Threshold for dissociative electron attachment to a neutral acid generator

A nonionic sulfonate ester R′–SO₂–O–R is written RX, with X = R′SO₃. Attachment of an electron with rupture of the O–R bond releases the sulfonate anion:

  e⁻ + RX → R + X⁻

Energy conservation sets a lower bound on the electron energy for this reaction. With Δ = D(R–X) − EA(X), the bounds are

  isolated molecule: E_th = max(0, Δ)
  resist film: K_th = max(0, Δ − P − V₀)

Here P is the net polarisation energy of the reaction and V₀ the energy of the conduction-band bottom of the film. All symbols are defined below.

1. Premises and conventions

• RX starts in its ground state, at 0 K. Zero-point energies are included in every energy E(Y) of a species Y.
• R and X⁻ end up so far apart that they do not interact.
• D = E(R) + E(X) − E(RX) is the bond dissociation energy, with all species in their ground states.
• EA = E(X) − E(X⁻) is the adiabatic electron affinity of the radical X. It is positive when the anion lies below the radical plus a free electron at rest.
• The motion is non-relativistic. A free electron at rest in vacuum has energy zero.

2. Isolated molecule

Step 1: the reaction energy. Break the bond first, then attach the electron to X. The first step costs D and the second releases EA:

  E(R) + E(X⁻) − E(RX) = [E(R) + E(X) − E(RX)] − [E(X) − E(X⁻)] = D − EA = Δ

Energy is a function of state, so Δ does not depend on the path the reaction takes.

Step 2: the energy balance. Let E be the kinetic energy of the relative motion of electron and molecule, in the centre-of-mass frame. Let T be the relative kinetic energy of the products and W their internal excitation energy. Then

  E + E(RX) = E(R) + E(X⁻) + T + W
  E = Δ + T + W

Step 3: the bound. T and W cannot be negative, so E ≥ Δ. A kinetic energy cannot be negative either, so E ≥ 0. The smallest E that meets both conditions is

  E_th = max(0, Δ)

For Δ > 0 it corresponds to products at rest in their ground states. For Δ ≤ 0 an electron of zero energy suffices, and the products share T + W = −Δ = EA − D.

Energy conservation is a necessary condition for the reaction, not a sufficient one. E_th is therefore a lower bound on the energy at which attachment sets in: a barrier on the way to the products can raise the onset but cannot bring it below E_th.

Step 4: conversion to the laboratory frame. Let an electron of mass m and speed v meet a molecule of mass M at rest. The centre of mass carries the momentum mv and hence the kinetic energy (mv)²/[2(m + M)]. This part is conserved and cannot drive the reaction. What remains is

  E = mv²/2 − (mv)²/[2(m + M)] = [M/(m + M)] · mv²/2

The threshold for the laboratory energy mv²/2 is therefore (1 + m/M) E_th.

3. Molecule in a film

Further premises: the film is at 0 K, is held fixed and has infinite mass, so it takes up momentum without taking up kinetic energy. The electron moves in the conduction band. Its energy relative to the vacuum level is V₀ + K, where V₀ is the energy of the band bottom and K ≥ 0 the energy above it.

Let S(Y) be the energy released when species Y is brought from vacuum into the film and the film relaxes around it. In the film, each E(Y) is then replaced by E(Y) − S(Y). The reaction energy, still counted from a free electron at rest in vacuum, becomes

  [E(R) − S(R)] + [E(X⁻) − S(X⁻)] − [E(RX) − S(RX)] = Δ − P
  P = S(X⁻) + S(R) − S(RX)

P is positive when the film stabilises the separated products more than it stabilises RX.

Let Q ≥ 0 be all the energy left over as motion and excitation of the products and the film. The balance reads

  V₀ + K = Δ − P + Q

With Q ≥ 0 and K ≥ 0 this gives

  K_th = max(0, Δ − P − V₀)

The polarisation energy thus belongs inside the maximum. Relative to the isolated molecule, the balance moves by −δ, with δ = P + V₀. For δ > 0 the threshold itself changes as follows:

  Δ ≥ δ:     K_th − E_th = −δ
  0 < Δ < δ:   K_th − E_th = −Δ
  Δ ≤ 0:     K_th − E_th = 0

The full downward shift δ therefore appears when the reaction stays endothermic or thermoneutral for an electron at the band bottom, Δ − P − V₀ ≥ 0. If the electron energy is counted from the vacuum level instead, as K + V₀, the reaction-energy condition is K + V₀ ≥ Δ − P, and its shift is P alone.

4. A dielectric model for P

The film is now modelled as a linear dielectric without a surface dipole layer. Its relative permittivity ε describes the fully relaxed polarisation, electronic and nuclear. Each species sits in an empty spherical cavity of radius a. X⁻ is a point charge of magnitude e at the centre of its cavity, RX is a rigid point dipole μ at the centre of its own, and R has neither charge nor dipole. The non-electrostatic parts of S are assumed to cancel in P. Write k = 1/(4πε₀).

Charge q. Inside the cavity the potential is kq/r + B, and outside it is C/r. Continuity of the potential and of the normal displacement at r = a requires

  kq/a + B = C/a
  kq/a² = εC/a²

The second condition gives C = kq/ε. The first then gives the reaction potential

  B = −(kq/a)(1 − 1/ε)

Dipole μ. With θ measured from the dipole axis, the potential is (kμ/r² + Gr) cos θ inside and (H/r²) cos θ outside. The same two conditions are

  kμ/a² + Ga = H/a²
  −2kμ/a³ + G = −2εH/a³

The first gives H = kμ + Ga³. Inserted into the second, this yields Ga³(1 + 2ε) = −2kμ(ε − 1), so

  G = −2kμ(ε − 1)/[(2ε + 1)a³]

Energy. Build up the source by a factor s from 0 to 1. The reaction potential grows in proportion to s, so the work is the final interaction energy times ∫₀¹ s ds = 1/2. At 0 K this reversible work equals the energy change. The interaction energy is qB for the charge. For the dipole it is μG, because the reaction potential Gr cos θ has the constant slope G along the axis. Reversing the sign gives the energies released:

  S(X⁻) = (ke²/2a_X)(1 − 1/ε)
  S(RX) = kμ²(ε − 1)/[(2ε + 1)a_RX³]
  S(R) = 0

and hence P = S(X⁻) − S(RX). These are the electrostatic parts, which are the parts that remain in P.

5. Numerical illustration: a model sulfonate ester

All parameters are assumed values for a model nonionic sulfonate ester in a model resist film:

  bond energy D = 3.0 eV
  electron affinity of the sulfonyloxy radical EA = 4.5 eV
  cavity radius of the anion a_X = 0.30 nm
  cavity radius of the ester a_RX = 0.40 nm
  dipole moment of the ester μ = 4 debye
  relative permittivity of the film ε = 3
  conduction-band bottom V₀ = −0.5 eV

Isolated molecule: Δ = D − EA = −1.50 eV. This is negative, so E_th = 0.

Polarisation: S(X⁻) = 1.60 eV and S(RX) = 0.0446 eV, which gives P = 1.56 eV.

Film: Δ − P − V₀ = −2.56 eV. This is negative too, so K_th = 0.

The film moves the energy balance down by δ = P + V₀ = 1.06 eV, yet the threshold stays at zero. The shift appears as released energy instead: for an electron at the band bottom, Q rises from the isolated-molecule value of 1.50 eV at zero electron energy to 2.56 eV.

Setting Δ − P − V₀ = 0 gives the bond energy at which a positive threshold would open in this film, with the other parameters unchanged:

  D* = EA + P + V₀ = 5.56 eV

The model ester has D < D*, so energy conservation allows even an electron at the bottom of the conduction band to release the sulfonate anion.

The bond energy D is varied in the plot of the two thresholds, with EA = 4.5 eV, P = 1.56 eV and V₀ = −0.5 eV held fixed. E_th rises from zero at D = EA and K_th only at D*; beyond D* the film threshold lies lower by the full shift δ = 1.06 eV. The model ester, with D = 3.0 eV, lies where both thresholds are zero.

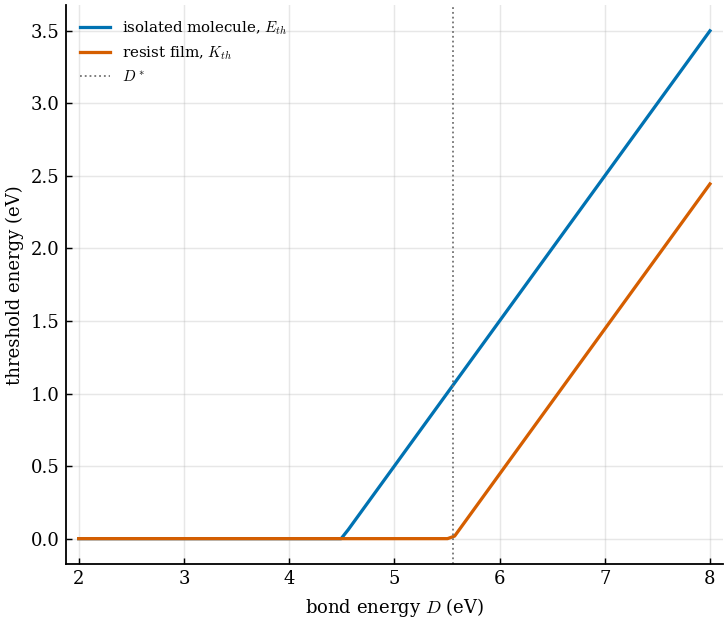

